# How deep is the trap?

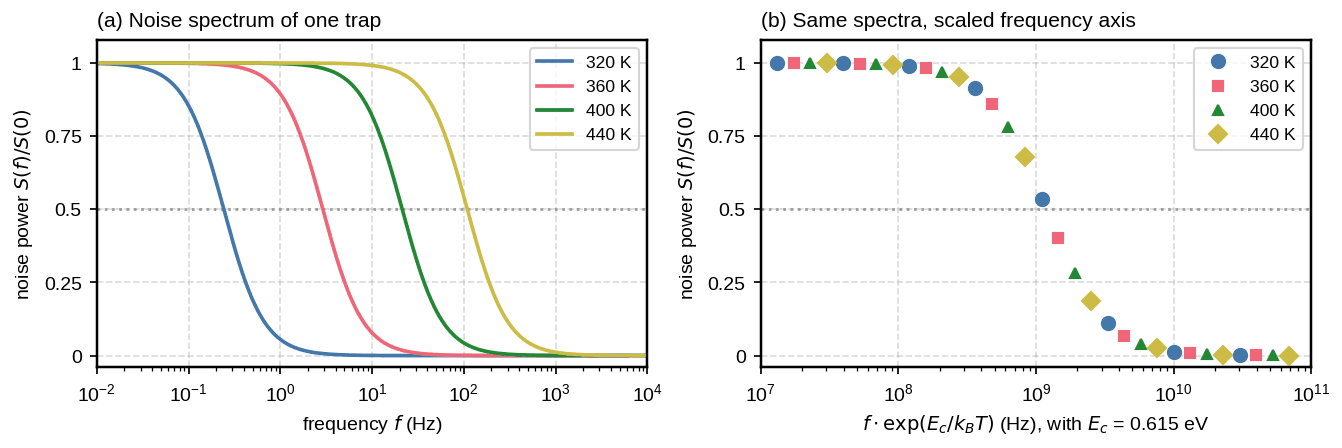

**Claim:** "Capture by this trap is thermally activated. Divide out the Boltzmann factor, and what remains is the attempt rate of the vibrating lattice, around $10^{13}$ per second."

**Where the figure refutes it:** the crossing of the dotted line in panel (b).

The spectra are calculated for a single trap in a silicon-nitride-like insulator on silicon. The trap switches between empty and filled, and its noise falls to half the low-frequency value where $2\pi f$ equals the sum of the capture and emission rates. Capture dominates this sum; emission adds at most 4% at the temperatures drawn.

Panel (b) multiplies each frequency $f$ by $\exp(E_c/k_BT)$, where $E_c$ is the capture barrier, $k_B$ Boltzmann's constant and $T$ the temperature. The four colours fall on one curve, so the barrier has been removed properly. The model's attempt rate is $k_0 = 8\times10^{12}\ \mathrm{s^{-1}}$. If the claim held, the half-height point would lie at $k_0/2\pi \approx 1.3\times10^{12}$ Hz, more than a decade beyond the right edge of the panel. Find where it really lies, between a blue circle and a salmon square, and call that frequency $u$.

The missing factor is tunnelling. Besides waiting for the lattice to rearrange, the charge carrier has to cross a layer of insulator, and the probability $P$ for this hardly cares about temperature. It therefore survives the scaling and moves the whole curve to the left:

$$P \approx \frac{2\pi u}{k_0}$$

Your reading should give a $P$ slightly below $10^{-3}$.

That number contains a distance. For the rectangular barrier of the model, $P = \exp(-x/\lambda)$, where $x$ is the depth of the trap in the insulator. The attenuation length $\lambda$ is 0.109 nm, from a barrier height of 2.02 eV and an effective mass of 0.4 electron masses. Hence

$$x = \lambda \ln\frac{1}{P} \approx 0.109\ \mathrm{nm} \times 7.0 \approx 0.76\ \mathrm{nm}.$$

The logarithm is forgiving: misreading $u$ by 20% moves the trap by only 0.02 nm. It is less kind to a poorly known attempt rate. The crossing fixes only the product $k_0P$, so a $k_0$ ten times larger would put the trap 0.25 nm deeper with the same spectra.

Cost: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
